# Plane stress under steady surface heating: notes on the half-space theorem

**Statement.** A homogeneous, isotropic, linearly elastic half-space $z\ge 0$ has a traction-free surface $z=0$. Heat enters through the surface, the state is steady, and the temperature rise $\theta=\Delta T$ vanishes far away. Then, everywhere in the solid,

$$\sigma_{zz}=\sigma_{xz}=\sigma_{yz}=0,\qquad \sigma_{xx}+\sigma_{yy}=-E\alpha\,\theta .$$

Under a circularly symmetric spot, each in-plane normal stress on the axis is $-E\alpha\theta/2$.

**Note on the system.** The model is a thick silica carrier under a thin absorbing silicon film, heated by a continuous laser spot. The film passes the absorbed power on as a surface flux $q(x,y)$ and is taken to exert no traction on the carrier.

**Note on conventions.** The $z$ axis points into the solid and tension is positive. The uniform state $\theta=0$ is free of stress. Young's modulus $E$, Poisson's ratio $\nu$, the linear expansion coefficient $\alpha$ and the conductivity $\kappa$ are constants, with $E>0$ and $-1<\nu<1/2$. Strains are small, $e_{ij}=(\partial_i u_j+\partial_j u_i)/2$, and $e=\nabla\cdot\mathbf u$. With Lamé constants $\lambda,\mu$,

$$\sigma_{ij}=\lambda e\,\delta_{ij}+2\mu e_{ij}-\beta\theta\,\delta_{ij},\qquad \beta=(3\lambda+2\mu)\alpha,$$

$$E=2\mu(1+\nu)=\frac{\mu(3\lambda+2\mu)}{\lambda+\mu},\qquad \lambda=\frac{2\mu\nu}{1-2\nu}.$$

**Note on "steady".** Without heat sources inside the solid, constant $\kappa$ and a steady state give $\nabla^2\theta=0$ for $z>0$. Both derivations rest on this equation.

**Note on "vanishes far away".** The stress sought is smooth up to the surface and tends to zero at infinity in every direction. This condition excludes an added uniform in-plane tension, which would also leave the surface free of traction.

## First derivation: build the displacement

**A1. Which displacement to try.** Suppose a harmonic function $\chi$ is known with $\partial_z^2\chi=\theta$. Take

$$\mathbf u=(1+\nu)\alpha\,\bigl(-\partial_x\chi,\,-\partial_y\chi,\,+\partial_z\chi\bigr).$$

The opposite signs make the two parts of the shear strain $e_{xz}$ cancel, and likewise in $e_{yz}$.

**A2. Does such a $\chi$ exist?** Let $q$ be smooth and either confined to a finite area or falling off as a Gaussian. The temperature rise which vanishes far away and satisfies $-\kappa\,\partial_z\theta=q$ on the surface is

$$\theta=\frac{1}{2\pi\kappa}\int \frac{q(x',y')}{R}\,dx'dy',\qquad R^2=(x-x')^2+(y-y')^2+z^2 .$$

It is therefore enough to integrate $1/R$ twice over $z$ without leaving the harmonic functions. The kernel

$$G=z\ln\frac{R+z}{\ell}-R$$

does this. First, $\partial_z\ln(R+z)=1/R$, so $\partial_zG=\ln[(R+z)/\ell]$ and $\partial_z^2G=1/R$. Second, $\ln(R+z)$ is harmonic for $z>0$, so $\nabla^2[z\ln(R+z)]=2/R$, which equals $\nabla^2R$; hence $\nabla^2G=0$. Thus

$$\chi=\frac{1}{2\pi\kappa}\int q(x',y')\,G\,dx'dy'.$$

The length $\ell$ is arbitrary: changing it adds a constant to $u_z$, a rigid shift.

**A3. The stresses on planes parallel to the surface.** Since $\chi$ is harmonic, $\partial_x^2\chi+\partial_y^2\chi=-\theta$. The dilatation is

$$e=(1+\nu)\alpha\,(\theta+\theta)=2(1+\nu)\alpha\theta .$$

With $e_{zz}=(1+\nu)\alpha\theta$, Hooke's law gives

$$\sigma_{zz}=\bigl[2(1+\nu)(\lambda+\mu)-(3\lambda+2\mu)\bigr]\alpha\theta .$$

Here $\lambda+\mu=\mu/(1-2\nu)$ and $3\lambda+2\mu=2\mu(1+\nu)/(1-2\nu)$, so the bracket is zero. The shear stresses $\sigma_{xz}$ and $\sigma_{yz}$ vanish by A1. In particular, the surface is traction-free.

**A4. The in-plane stresses.** The result $\sigma_{zz}=0$ says that $\lambda e-\beta\theta=-2\mu e_{zz}=-E\alpha\theta$. Therefore

$$\sigma_{xx}=-E\alpha\,(\theta+\partial_x^2\chi)=E\alpha\,\partial_y^2\chi,$$

$$\sigma_{yy}=E\alpha\,\partial_x^2\chi,\qquad \sigma_{xy}=-E\alpha\,\partial_x\partial_y\chi .$$

At each depth, $E\alpha\chi$ acts as an Airy stress function. Equilibrium along $x$ reads $E\alpha(\partial_x\partial_y^2\chi-\partial_y\partial_x\partial_y\chi)=0$, equilibrium along $y$ follows in the same way, and every term of the $z$ equation is zero. The sum is $\sigma_{xx}+\sigma_{yy}=E\alpha(\partial_x^2+\partial_y^2)\chi=-E\alpha\theta$.

**A5. Does the stress vanish far away?** Let $r$ be the horizontal distance from a point source. The kernel has $\partial_rG=-r/(R+z)$, so its two horizontal principal curvatures are

$$\frac{1}{r}\partial_rG=-\frac{1}{R+z},\qquad \partial_r^2G=-\frac{z}{R(R+z)} .$$

Neither exceeds $1/R$ in magnitude. For the localised $q$ of A2 the stresses therefore tend to zero at infinity.

**A6. Is it the solution, or merely a solution?** Subtract two solutions for the same $\theta$. The difference is an isothermal elastic field with a traction-free face, and its stress $\sigma^{d}$ is bounded and tends to zero far away. For such fields, Korn's inequality and the boundary regularity estimates of linear elasticity give, on half-balls of radii $\rho/2$ and $\rho$ about a surface point,

$$\sup_{\rho/2}|\nabla\sigma^{d}|\le \frac{C}{\rho}\,\sup_{\rho}|\sigma^{d}| .$$

Rescaling all lengths shows that $C$ does not depend on $\rho$. Letting $\rho\to\infty$ makes $\sigma^{d}$ constant, and its limit at infinity makes that constant zero. The stress found above is the one sought.

**A7. Where the half comes from.** For a circular spot, $\chi$ depends on $x$ and $y$ through the distance from the axis. On the axis $\partial_x^2\chi=\partial_y^2\chi=-\theta/2$, so

$$\sigma_{xx}=\sigma_{yy}=-\tfrac12E\alpha\theta,\qquad \sigma_{xy}=0 .$$

**A8. Why $\nu$ drops out.** The in-plane strain on the axis is $e_{xx}=e_{yy}=(1+\nu)\alpha\theta/2$. With $\sigma_{zz}=0$, equal in-plane strains give

$$\sigma_{xx}=\frac{E}{1-\nu}\,(e_{xx}-\alpha\theta)=\frac{E}{1-\nu}\cdot\frac{-(1-\nu)}{2}\,\alpha\theta .$$

The factor $1-\nu$ cancels. The surroundings allow the fraction $(1+\nu)/2$ of the free expansion.

**A9. The sign away from the axis.** Both curvatures in A5 are negative or zero. If $q\ge0$ everywhere and $\alpha>0$, the matrix of horizontal second derivatives of $\chi$ is a sum of negative semidefinite matrices. Neither in-plane principal stress is then tensile at any point of the half-space.

## Second derivation: work on the stresses

This derivation uses neither $\chi$ nor a formula for $\theta$. It starts from a stress field which satisfies the stated conditions and finds what those conditions force.

**B1. A harmonic combination.** Equilibrium in terms of displacement is

$$\mu\nabla^2u_i+(\lambda+\mu)\,\partial_ie=\beta\,\partial_i\theta .$$

Its divergence is $(\lambda+2\mu)\nabla^2e=\beta\nabla^2\theta=0$, so $e$ is harmonic. Define

$$H=(\lambda+\mu)\,e-\beta\theta ,$$

which is harmonic too. Equilibrium becomes $\mu\nabla^2u_i=-\partial_iH$. Taking the Laplacian of Hooke's law removes the terms in $e$ and $\theta$, and leaves

$$\nabla^2\sigma_{ij}=\mu\,(\partial_i\nabla^2u_j+\partial_j\nabla^2u_i)=-2\,\partial_i\partial_jH .$$

The trace of Hooke's law is $\sigma_{kk}=(3\lambda+2\mu)e-3\beta\theta$. Since $\sigma_{kk}$ and $\theta$ vanish far away, so do $e$ and $H$.

**B2. Solving for $\sigma_{zz}$.** Because $\nabla^2(z\,\partial_zH)=2\,\partial_z^2H$, the function

$$h=\sigma_{zz}+z\,\partial_zH$$

is harmonic. On $z=0$ it vanishes, as $\sigma_{zz}=0$ there and $\partial_zH$ is finite.

**B3. Does $z\,\partial_zH$ vanish far away?** The factor $z$ grows, so this needs a proof. For a harmonic function in three dimensions, $|\partial_zH|$ at the centre of a ball of radius $\rho$ is at most $3/\rho$ times the largest $|H|$ in the ball. At a point $p$ of depth $z$ choose $\rho=z/2$:

$$z\,|\partial_zH(p)|\le 6\sup_{\text{ball}}|H| .$$

Each point of this ball lies at least $|p|-z/2\ge|p|/2$ from the origin. As $|p|\to\infty$ the right side tends to zero. Hence $h$ is harmonic, zero on the surface and zero at infinity, and the maximum principle gives $h=0$:

$$\sigma_{zz}=-z\,\partial_zH .$$

**B4. The boundary condition not yet used.** The shear tractions vanish over the whole surface, so their derivatives along the surface vanish as well. The $z$ equation of equilibrium at $z=0$ is then

$$\partial_z\sigma_{zz}=-\partial_x\sigma_{xz}-\partial_y\sigma_{yz}=0 .$$

Differentiating the result of B3 gives $\partial_z\sigma_{zz}=-\partial_zH$ at $z=0$. Hence $\partial_zH=0$ on the surface.

**B5. Reflection.** With this condition, $H(x,y,-z)=H(x,y,z)$ extends $H$ to a harmonic function in all space. It is bounded and tends to zero at infinity, so Liouville's theorem gives $H=0$. By B3, $\sigma_{zz}=0$.

**B6. The shear stresses.** Now $\nabla^2\sigma_{xz}=-2\,\partial_x\partial_zH=0$. This stress is harmonic, zero on the surface and zero at infinity, so it vanishes by the maximum principle. The same holds for $\sigma_{yz}$.

**B7. The sum.** From $H=0$ follows $e=\beta\theta/(\lambda+\mu)$. The trace is

$$\sigma_{xx}+\sigma_{yy}=\left[\frac{3\lambda+2\mu}{\lambda+\mu}-3\right]\beta\theta=-\frac{\mu}{\lambda+\mu}\,\beta\theta=-E\alpha\theta .$$

**B8. Does a circular spot give a circular stress field?** Rotate a solution about the axis and subtract the original. The difference has $\theta=0$, so B5 to B7 give $\sigma_{iz}=0$ and $\sigma_{xx}+\sigma_{yy}=0$ for it. By Hooke's law its strains satisfy $e_{zz}=e_{xz}=e_{yz}=0$. Then $u_z=f(x,y)$ and $\partial_zu_x=-\partial_xf$, $\partial_zu_y=-\partial_yf$. The in-plane strains are linear in $z$, with slopes $-\partial_x^2f$, $-\partial_y^2f$ and $-\partial_x\partial_yf$. They vanish as $z\to\infty$, so slopes and constant parts are both zero. The difference carries no stress, and the field is unchanged by every rotation. The same argument for a reflection in a plane through the axis gives $\sigma_{r\varphi}=0$.

**B9. The half, from a ring balance.** In cylindrical coordinates, with $\sigma_{rz}=0$, radial equilibrium is $\partial_r(r\sigma_{rr})=\sigma_{\varphi\varphi}$. Insert $\sigma_{\varphi\varphi}=-E\alpha\theta-\sigma_{rr}$ and multiply by $r$:

$$\partial_r(r^2\sigma_{rr})=-E\alpha\,r\theta,\qquad \sigma_{rr}(r,z)=-\frac{E\alpha}{r^2}\int_0^r\theta(s,z)\,s\,ds .$$

The integration constant is zero because the stress is finite on the axis. Thus $\sigma_{rr}$ is $-E\alpha/2$ times the mean temperature rise over the disc of radius $r$ at that depth. As $r\to0$ the mean becomes the local value, and

$$\sigma_{rr}=\sigma_{\varphi\varphi}=-\tfrac12E\alpha\theta .$$

## A Gaussian spot in numbers

**Note on the temperature.** Let the absorbed flux be $q=\dfrac{P}{\pi w^2}e^{-r^2/w^2}$. On the axis, the substitution $s^2=r^2+z^2$ in the formula of A2 gives

$$\theta(0,z)=\theta_0\,e^{z^2/w^2}\operatorname{erfc}\frac zw,\qquad \theta_0=\frac{P}{2\sqrt\pi\,\kappa w} .$$

**Note on the inputs.** The absorbed power is $P=$ 0.4 W and the radius is $w=$ 100 μm. The carrier has the assumed parameters $\kappa=$ 1.5 W/(m K), $E=$ 70 GPa and $\alpha=$ 5 × 10⁻⁷ K⁻¹. The values below belong to this model.

The distance $r$ from the axis is varied along the surface $z=0$, with $P=$ 0.4 W, $w=$ 100 μm and the carrier parameters above held fixed; the stresses follow from the temperature formula of A2 and the ring balance of B9. On the axis both in-plane stresses equal $-E\alpha\theta_0/2=$ −13.2 MPa. Away from it they separate to equal distances on either side of $-E\alpha\theta/2$, with the radial stress the more compressive, and neither becomes tensile.

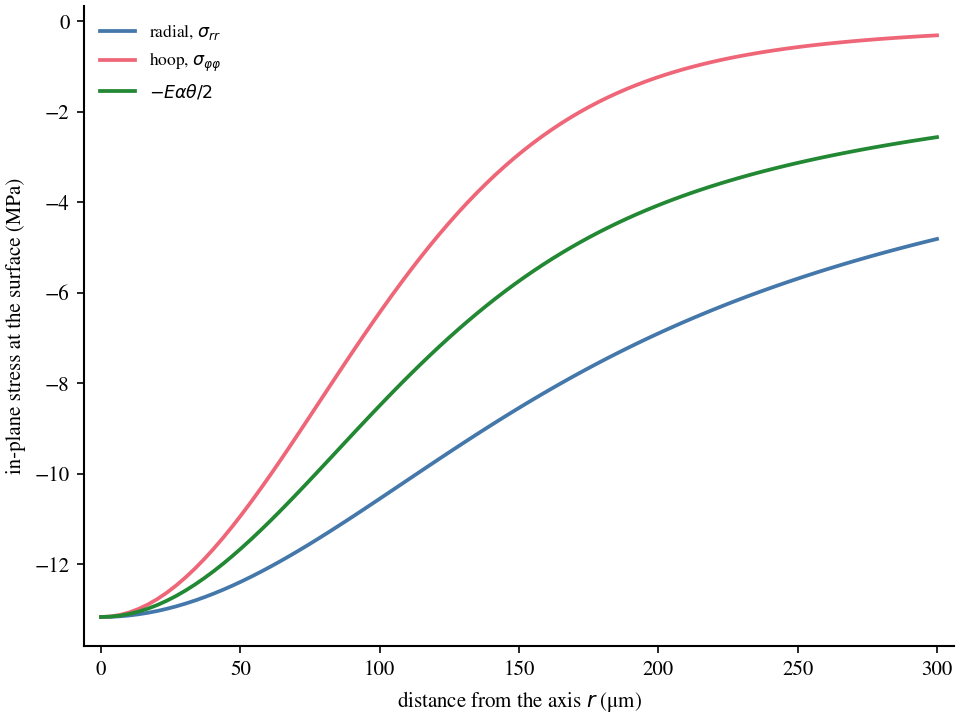

| Depth on the axis | Temperature rise (K) | Each in-plane stress (MPa) |
|---|---|---|
| $0$ | 752 | −13.2 |
| $w/2$ | 463 | −8.11 |
| $w$ | 322 | −5.63 |
| $2w$ | 192 | −3.36 |

## What each route assumes

**Both routes.** The solid is a homogeneous, isotropic, linearly elastic half-space with constant $E$, $\nu$, $\alpha$ and $\kappa$. Its flat surface is traction-free, no heat is released inside it, and the state is steady. The rise $\theta$ and the stresses are smooth up to the surface and vanish far away. For the axial result, both routes also assume circularly symmetric heating.

**The first route.** It assumes a localised surface flux, from which it constructs $\chi$, and thereby proves that a solution exists. That no other solution exists rests on the cited elastic estimates. Harmonicity enters when $\partial_x^2\chi+\partial_y^2\chi$ is replaced by $-\theta$.

**The second route.** It assumes that a solution exists, and needs no formula linking $\theta$ to the flux. Its tools are the gradient estimate, the maximum principle and Liouville's theorem for harmonic functions. Harmonicity of $\theta$ enters when $e$ and $H$ are shown to be harmonic. The vanishing of the shear tractions over the whole surface enters in B4, where it fixes the normal derivative of $H$.